# Temperature of fastest growth of a devitrification front

I want the temperature at which a layer of cristobalite thickens fastest at the expense of the silica glass of a furnace tube, the speed it reaches there, and the response of both to alkali in the glass. I derive the growth law from premises about the front, locate its maximum, bound the simpler form that holds for a small melting enthalpy, and then put numbers into a model tube wall.

## 1. Conventions and premises

A *unit* is one SiO₂ formula unit. All energies are per unit and $k$ is Boltzmann's constant; for molar energies, $k$ is to be replaced by the gas constant. The temperature $T$ is absolute and the pressure is fixed. A difference written with $\Delta$ means glass minus crystal. The front velocity $u$ is the rate at which the crystal layer thickens, so it is positive for devitrification.

**P1. Geometry.** A continuous crystal layer is already present and meets the glass at a planar front. The model contains no nucleation step, and the free energy contains no curvature term and no elastic term.

**P2. Temperature.** The front is at the temperature $T$ of the tube wall. The heat released by crystallisation is carried away without changing that temperature.

**P3. Phases.** I treat the glass as an undercooled melt in internal equilibrium, so that its Gibbs energy per unit is a function of the current temperature. Glass and crystal consist of the same units, and growth needs no long-range transport. The two phases coexist at the melting temperature $T_m$.

**P4. Heat capacities.** The two phases have equal heat capacities, $\Delta c_p=0$. The enthalpy of melting per unit, $H$, is positive.

**P5. Attachment.** A unit joins the crystal in a single thermally activated step. At an active site of the front this step occurs at the rate $r_+=\nu\,e^{-Q/kT}$, where $Q>0$ is the activation enthalpy counted from the glass side. The frequency $\nu$ includes any activation entropy. A fraction $f$ of the sites is active, and a complete layer of units adds a thickness $a$. The quantities $Q$, $\nu$, $f$ and $a$ do not depend on temperature.

**P6. Detachment.** The reverse step occurs at the same sites, at a rate $r_-$ fixed by local detailed balance: $r_+/r_-=e^{\Delta g/kT}$, where $\Delta g$ is the Gibbs energy released when one unit passes from glass to crystal.

**P7. Alkali.** The alkali level at the front is constant in time. It enters the model through the values of $Q$, $\nu$ and $f$, and it leaves $H$ and $T_m$ unchanged.

The results below hold under P1 to P7 for $0<T\le T_m$.

## 2. The driving force

At fixed pressure the enthalpy and entropy differences obey

$$
\frac{d\,\Delta h}{dT}=\Delta c_p,\qquad \frac{d\,\Delta s}{dT}=\frac{\Delta c_p}{T}.
$$

By P4 both derivatives vanish. Hence $\Delta h=H$ throughout the range, and $\Delta s$ is a constant. By P3 the difference $\Delta g=\Delta h-T\Delta s$ is zero at $T_m$, which fixes that constant as $\Delta s=H/T_m$. I obtain

$$
\Delta g=H\left(1-\frac{T}{T_m}\right). \tag{1}
$$

This is positive below $T_m$, so the crystal is the phase of lower Gibbs energy there. Detailed balance needs the ratio of $\Delta g$ to $kT$, and dividing (1) by $kT$ gives

$$
\frac{\Delta g}{kT}=\frac{H}{k}\left(\frac1T-\frac1{T_m}\right)=\frac{Hx}{k},\qquad x\equiv\frac1T-\frac1{T_m}. \tag{2}
$$

The exponent in the attachment rate is linear in $1/T$, and by (2) so is the exponent in the detailed-balance ratio. I therefore use $x$ as the measure of undercooling.

## 3. The growth law

Combining P5, P6 and (2), I find the detachment rate

$$
r_-=r_+\,e^{-\Delta g/kT}=\nu\,e^{H/kT_m}\,e^{-(Q+H)/kT}. \tag{3}
$$

Detachment is thus an Arrhenius process too. Its barrier is $Q+H$, because a unit in the crystal starts lower in enthalpy by $H$. Its prefactor exceeds that of attachment by the factor $e^{\Delta s/k}$, and this makes the two rates equal at $T_m$.

Let $n$ be the number of sites per unit area of the front and $v$ the volume of one unit in the crystal, so that a complete layer has the thickness $a=nv$. The net number of units joining the crystal per unit area and time is $fn(r_+-r_-)$. Each of them adds the volume $v$, and so

$$
u=fa\,(r_+-r_-). \tag{4}
$$

I take $r_+$ out of the bracket, insert (2) and write $u_0=fa\nu$, which is constant by P5:

$$
u(T)=u_0\,e^{-Q/kT}\left\{1-\exp\left[-\frac Hk\left(\frac1T-\frac1{T_m}\right)\right]\right\}. \tag{5}
$$

I call $e^{-Q/kT}$ the kinetic factor and the expression in braces the thermodynamic factor. On cooling from $T_m$ the kinetic factor falls towards zero, while the thermodynamic factor rises from zero towards one. Their product is positive for $0<T<T_m$ and tends to zero at both ends of that interval. Being continuous, it has a maximum inside.

## 4. Reduction to one shape parameter

I introduce three dimensionless quantities,

$$
y=\frac{Qx}{k},\qquad \varepsilon=\frac HQ,\qquad b=\frac{Q}{kT_m}. \tag{6}
$$

With them $Q/kT=b+y$ and $\Delta g/kT=\varepsilon y$. The first of these relations can be solved for the temperature, and differentiating it gives the rate of change of $y$:

$$
T=T_m\,\frac{b}{b+y},\qquad \frac{dy}{dT}=-\frac{Q}{kT^2}. \tag{7}
$$

The growth law becomes

$$
u=u_0\,e^{-b}\,\phi(y),\qquad \phi(y)=e^{-y}\left(1-e^{-\varepsilon y}\right)=e^{-y}-e^{-(1+\varepsilon)y}. \tag{8}
$$

By (7), $y$ increases strictly from zero to infinity as $T$ falls from $T_m$ to zero, and $dy/dT$ does not vanish. A stationary point of $u$ in $T$ is therefore a stationary point of $\phi$ in $y$, and conversely. The factor $u_0e^{-b}$ is a positive constant, so the position of the maximum in $y$ is determined by the single parameter $\varepsilon$.

## 5. The maximum

Differentiating the last form of (8), I get

$$
\phi'(y)=-e^{-y}+(1+\varepsilon)\,e^{-(1+\varepsilon)y}=e^{-y}\left[(1+\varepsilon)\,e^{-\varepsilon y}-1\right]. \tag{9}
$$

The factor $e^{-y}$ is positive, so the square bracket decides the sign. That bracket equals $\varepsilon$ at $y=0$, decreases strictly with $y$, and tends to $-1$. It therefore passes through zero once, from positive to negative. The function $\phi$ rises up to this point and falls beyond it, which proves that the stationary point is unique and is the global maximum.

I mark values at the maximum with an asterisk. Setting the bracket to zero and taking the logarithm gives

$$
e^{-\varepsilon y^*}=\frac1{1+\varepsilon},\qquad y^*=\frac{\ln(1+\varepsilon)}{\varepsilon}. \tag{10}
$$

To return to temperature I use $x^*=ky^*/Q$ and $Q\varepsilon=H$. The temperature of fastest growth is then given by

$$
\boxed{\;\frac1{T^*}=\frac1{T_m}+\frac kH\,\ln\left(1+\frac HQ\right)\;} \tag{11}
$$

The added term is positive and finite for any positive $H$ and $Q$, so $0<T^*<T_m$, as required. The prefactor $u_0$ has dropped out: a change of $\nu$, $f$ or $a$ rescales the whole curve without moving its peak. The sign pattern of (9) also tells me that heating speeds up the front when $T<T^*$ and slows it down when $T^*<T<T_m$.

## 6. The same condition in terms of the two rates

I can check (11) without the reduced variables. The rates $r_+$ and $r_-$ are Arrhenius functions with barriers $Q$ and $Q+H$, so differentiating (4) gives

$$
\frac{du}{dT}=\frac{fa}{kT^2}\left[Q\,r_+-(Q+H)\,r_-\right].
$$

The velocity is stationary when a small rise in temperature adds as much to the detachment rate as to the attachment rate. This requires

$$
\frac{r_-^*}{r_+^*}=\frac{Q}{Q+H},\qquad\text{that is,}\qquad \frac{\Delta g^*}{kT^*}=\ln\left(1+\frac HQ\right), \tag{12}
$$

where the second form follows from P6. Inserting (2) reproduces (11). Equation (12) also gives the thermodynamic factor at the peak, $1-r_-^*/r_+^*=H/(Q+H)$. This is the net number of units gained by the crystal per attachment event.

The slope of an Arrhenius plot of $u$ contains the same information. I define the apparent activation energy as $E=-k\,d\ln u/d(1/T)$. The logarithm of (5) is a constant plus $-Qx/k+\ln(1-e^{-Hx/k})$, and $dx=d(1/T)$, so

$$
E=Q-\frac{H}{e^{Hx/k}-1}. \tag{13}
$$

As $x$ grows from zero, the subtracted term decreases from infinity to zero. Hence $E$ is negative between $T^*$ and $T_m$, zero at $T^*$, and positive below $T^*$, where it approaches $Q$ from below as the temperature falls. Setting $E=0$ gives the inverse of (11),

$$
Q=\frac{H}{\exp\left[\dfrac Hk\left(\dfrac1{T^*}-\dfrac1{T_m}\right)\right]-1}. \tag{14}
$$

Within the model, the position of the peak together with $H$ and $T_m$ thus determines the barrier, with no need to know $u_0$.

## 7. Small melting enthalpy

For $\varepsilon<1$ the series of the logarithm turns (10) into

$$
y^*=1-\frac\varepsilon2+\frac{\varepsilon^2}3-\dots
$$

Thus $y^*\to1$ as $H/Q\to0$, and $T^*$ tends to a temperature $T_0$ given by

$$
\boxed{\;\frac1{T_0}=\frac1{T_m}+\frac kQ\;}\qquad\text{or}\qquad T_0=\frac{Q\,T_m}{Q+kT_m}. \tag{15}
$$

The melting enthalpy has disappeared from the position of the peak, and (12) shows why. At the peak $\Delta g^*/kT^*=\ln(1+\varepsilon)$, which is less than $\varepsilon$. For small $\varepsilon$ I may therefore expand the thermodynamic factor to first order near the peak, which gives $\phi\simeq\varepsilon\,y\,e^{-y}$. Here $H$ is a mere multiplier. The derivative of this form is $\varepsilon(1-y)e^{-y}$, which vanishes at $y=1$, in agreement with (15). The condition for the limit is $H\ll Q$; the argument places no condition on $H/kT_m$.

To bound the error of (15) for any $\varepsilon$, I write (10) as an integral:

$$
y^*=\int_0^1\frac{ds}{1+\varepsilon s},\qquad\text{equivalently}\qquad x^*=k\int_0^1\frac{ds}{Q+sH}. \tag{16}
$$

So $x^*/k$ is the mean of the reciprocal barrier, taken uniformly over barriers between that of attachment and that of detachment. The first integrand is less than one for $s>0$, which gives $y^*<1$. It is also strictly convex in $s$, so by Jensen's inequality its mean exceeds its value at the midpoint $s=1/2$. Together,

$$
\frac1{1+\varepsilon/2}<y^*<1. \tag{17}
$$

Since $T$ decreases with $y$, this brackets the peak:

$$
T_0<T^*<T_1,\qquad \frac1{T_1}=\frac1{T_m}+\frac{k}{Q+H/2}. \tag{18}
$$

The limiting form therefore underestimates $T^*$. For the size of the error I subtract (11) from (15), obtaining $1/T_0-1/T^*=(k/Q)(1-y^*)$, and multiply by $T^*T_0$. From (17), $1-y^*<\varepsilon/(2+\varepsilon)<\varepsilon/2$, and both temperatures are below $T_m$. Hence

$$
0<T^*-T_0=\frac{kT^*T_0}{Q}\,(1-y^*)<\frac{kT_m^2\,H}{2Q^2}. \tag{19}
$$

The undercooling at the peak follows from (7). Because $y/(b+y)$ increases with $y$, and $y^*<1$,

$$
T_m-T^*=T_m\,\frac{y^*}{b+y^*}<\frac{T_m}{b+1}=\frac{kT_m^2}{Q+kT_m}. \tag{20}
$$

The right-hand side is $T_m-T_0$. Reducing it further to $kT_m^2/Q$ multiplies it by $1+1/b$, so that step needs a second condition, $Q\gg kT_m$. By (20), a barrier that is large compared with $kT_m$ confines the peak to within a small fraction of $T_m$ below the melting point, whatever the value of $H$.

## 8. The height of the peak

At the maximum the thermodynamic factor is $\varepsilon/(1+\varepsilon)$, and (10) gives $e^{-y^*}=(1+\varepsilon)^{-1/\varepsilon}$. Their product is

$$
\phi^*=\varepsilon\,(1+\varepsilon)^{-(1+1/\varepsilon)}.
$$

With (8), the greatest velocity is

$$
u^*=u_0\,\frac{H}{Q+H}\,e^{-Q/kT^*}=u_0\,e^{-Q/kT_m}\,\frac{H}{Q+H}\left(1+\frac HQ\right)^{-Q/H}. \tag{21}
$$

As $\varepsilon\to0$, the power $(1+\varepsilon)^{-(1+1/\varepsilon)}$ tends to $1/e$. The companion of (15) is therefore

$$
u^*\simeq u_0\,\frac{H}{eQ}\,e^{-Q/kT_m}\qquad(H\ll Q). \tag{22}
$$

This expression is also an upper bound on $u^*$ for any $\varepsilon$. Indeed $1-e^{-\varepsilon y}<\varepsilon y$ for $y>0$, and $ye^{-y}$ does not exceed $1/e$, so $\phi<\varepsilon/e$ over the whole range.

## 9. The shape of the peak

To see how closely the temperature must match $T^*$ for the front to run near its greatest speed, I put $y=y^*+\delta$ in (8) and use (10) to eliminate $e^{-\varepsilon y^*}$:

$$
\frac{u}{u^*}=\frac{(1+\varepsilon)\,e^{-\delta}-e^{-(1+\varepsilon)\delta}}{\varepsilon}. \tag{23}
$$

In the expansion of the right-hand side the constant term is one and the linear terms cancel. The quadratic term is $-(1+\varepsilon)\delta^2/2$. By (7), $\delta=-Q(T-T^*)/kT^{*2}$ to first order in $T-T^*$, so that

$$
\frac u{u^*}=1-\frac{(T-T^*)^2}{2\sigma^2}+O\!\left((T-T^*)^3\right),\qquad \sigma=\frac{kT^{*2}}{\sqrt{Q(Q+H)}}. \tag{24}
$$

The temperature $\sigma$ measures the width of the top of the curve.

The peak is not symmetric. For $0<\delta\le y^*$ I subtract the value of (23) at $-\delta$ from its value at $+\delta$:

$$
\frac{\phi(y^*+\delta)-\phi(y^*-\delta)}{\phi^*}=\frac2\varepsilon\left\{\sinh\left[(1+\varepsilon)\delta\right]-(1+\varepsilon)\sinh\delta\right\}. \tag{25}
$$

In the power series of the braces the linear terms cancel. Each higher odd power $\delta^m$ has the coefficient $[(1+\varepsilon)^m-(1+\varepsilon)]/m!$, which is positive. At equal distances in $1/T$ from the peak, the front is therefore faster on the cold side than on the hot side.

Because $\phi$ is monotonic on each side of $y^*$ and tends to zero at both ends, the equation

$$
\phi(y)=\tfrac12\,\phi^* \tag{26}
$$

has one root $y_h<y^*$ on the hot side and one root $y_c>y^*$ on the cold side. Equation (7) converts them to temperatures $T_h$ and $T_c$, between which the front runs at more than half its greatest speed. As $\varepsilon\to0$, (23) tends to $(1+\delta)e^{-\delta}$, which is $ye^{1-y}$. The two roots then tend to 0.232 and 2.68.

## 10. Response to alkali, and the thickness grown

By P7, alkali acts through $u_0$ and $Q$. Since $u_0$ is absent from (11), any shift of the peak in this model comes from a change of $Q$. I differentiate the second form of (16) under the integral sign:

$$
\frac{\partial x^*}{\partial Q}=-k\int_0^1\frac{ds}{(Q+sH)^2}=-\frac{k}{Q(Q+H)}.
$$

With $dx^*=-dT^*/T^{*2}$ at fixed $T_m$, this becomes

$$
\frac{\partial T^*}{\partial Q}=\frac{kT^{*2}}{Q(Q+H)}>0. \tag{27}
$$

A contaminant that lowers the barrier thus moves the peak to a lower temperature.

For the height I hold $u_0$ fixed. The barrier enters $u^*$ directly, through the kinetic factor, and indirectly, through $T^*$. The indirect contribution is proportional to $\partial u/\partial T$, which is zero at the peak. What remains is

$$
\frac{\partial\ln u^*}{\partial Q}=-\frac1{kT^*}. \tag{28}
$$

I now compare a contaminated glass of barrier $Q$ with a reference glass of barrier $Q_r>Q$ and the same $u_0$, whose peak values I call $T_r^*$ and $u_r^*$. Integrating (28) from $Q$ to $Q_r$, and noting from (27) that the peak temperature rises from $T^*$ to $T_r^*$ along the way, I find

$$
\frac{Q_r-Q}{kT_r^*}<\ln\frac{u^*}{u_r^*}<\frac{Q_r-Q}{kT^*}. \tag{29}
$$

At a common temperature below $T_m$ the thermodynamic factors of the two glasses are equal and cancel, which leaves

$$
\frac{u(T)}{u_r(T)}=e^{(Q_r-Q)/kT}. \tag{30}
$$

The lower barrier gives the faster front at each such temperature, and the ratio grows on cooling.

Finally, by P2, P3 and P5 the velocity depends on time through the current temperature. For a history $T(t')$ that stays within $0<T\le T_m$ for a time $t$, with glass remaining ahead of the front, the added thickness is

$$
L=\int_0^t u\big(T(t')\big)\,dt'\le u^*\,t. \tag{31}
$$

The inequality follows because $u^*$ is the global maximum, and a hold at $T^*$ attains it. No furnace schedule of the same duration grows a thicker layer than that hold.

## 11. Numerical illustration: a contaminated tube wall

I take a model furnace-tube wall of alkali-contaminated silica with a cristobalite layer on its surface. All material parameters in the following table are assumed round values, so the results belong to the model and are not data for silica.

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 2000 K |
| Melting enthalpy per unit $H$ | 0.1 eV |
| Barrier with alkali $Q$ | 3 eV |
| Barrier of the alkali-free reference $Q_r$ | 4 eV |
| Layer thickness $a$ | 0.3 nm |
| Frequency $\nu$ | 1.0 × 10¹³ s⁻¹ |
| Active fraction $f$ | 0.01 |

I assume the same $a$, $\nu$ and $f$ for both glasses, which gives $u_0=$ 30 m/s.

**Position of the peak.** For the contaminated wall, $\varepsilon=$ 0.0333 and $b=$ 17.41. Equation (10) gives $y^*=$ 0.9837, and (11) gives

$T^*=$ **1893.0 K**,

which is 107.0 K below the melting temperature. A direct numerical maximisation of (5) over $T$ returns 1893.0 K.

The limiting form (15) gives $T_0=$ 1891.3 K. It is too low by 1.68 K, within the bound of 1.91 K set by (19). The upper estimate $T_1$ of (18) lies 0.0091 K above $T^*$.

**Height and width.** By (12), the crystal gains a net 0.0323 units per attachment event at the peak. Equation (21) gives $u^*=$ 9.974 nm/s, against the upper bound of 10.14 nm/s from (22). The width in (24) is $\sigma=$ 101 K. The roots of (26) are $y_h=$ 0.228 and $y_c=$ 2.63, so the front exceeds half its greatest speed between $T_c=$ 1737.1 K and $T_h=$ 1974.1 K. This window reaches 156.0 K below the peak and a shorter distance, 81.1 K, above it.

The next table gives the two factors of (5), the velocity, and the apparent activation energy (13), which changes sign at $T^*$.

| $T$ (K) | Kinetic factor | Thermodynamic factor | $u$ (nm/s) | $E$ (eV) |
|---|---|---|---|---|
| 1400 | 1.59 × 10⁻¹¹ | 0.220 | 0.105 | 2.65 |
| 1600 | 3.55 × 10⁻¹⁰ | 0.135 | 1.44 | 2.36 |
| 1800 | 3.98 × 10⁻⁹ | 0.0624 | 7.46 | 1.50 |
| 1893.0 | 1.03 × 10⁻⁸ | 0.0323 | 9.97 | 0 |
| 1950 | 1.76 × 10⁻⁸ | 0.0148 | 7.81 | −3.67 |
| 1990 | 2.53 × 10⁻⁸ | 0.00291 | 2.21 | −31.2 |

**Effect of the alkali.** The reference glass has its peak at $T_r^*=$ 1918.4 K, with $u_r^*=$ 0.0227 nm/s. The assumed lowering of the barrier thus moves the peak down by 25.3 K and multiplies its height by 440. This factor lies between the limits 424 and 460 that follow from (29).

Compared with the reference glass, the contaminated wall has the faster front at every temperature below $T_m$, as the plot of (5) shows for $Q_r=$ 4 eV and $Q=$ 3 eV with the same $u_0$, $H$ and $T_m$. On the logarithmic axis the gap between the curves measures the ratio (30), which grows on cooling from 331 just below $T_m$ to 3980 at 1400 K. Each curve climbs gradually to its peak and then drops steeply towards the melting temperature, and the lower barrier puts the peak at the lower temperature.

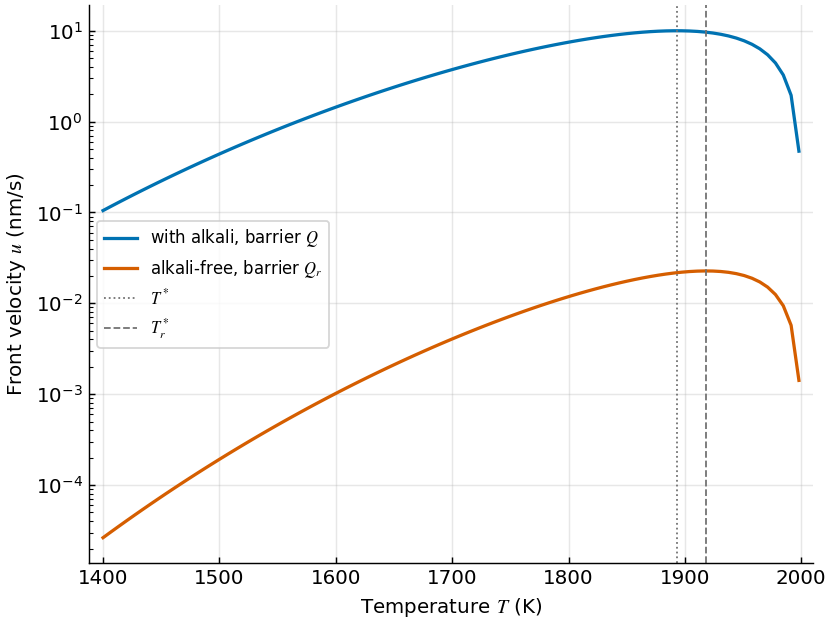

**A furnace hold.** Let the tube be held at 1400 K for 1.0 × 10⁵ s. This temperature is below $T_c$, so the wall is on the rising branch of the curve, at a fraction 0.0105 of the greatest speed. By (30) the contaminated front is 3980 times as fast as the reference front. During the hold the cristobalite layer gains 10.5 µm in the contaminated wall and 2.63 nm in the reference wall. By (31), the most that any schedule of this duration at or below $T_m$ can add to the layer in the contaminated wall is 997 µm, reached by holding it at 1893.0 K.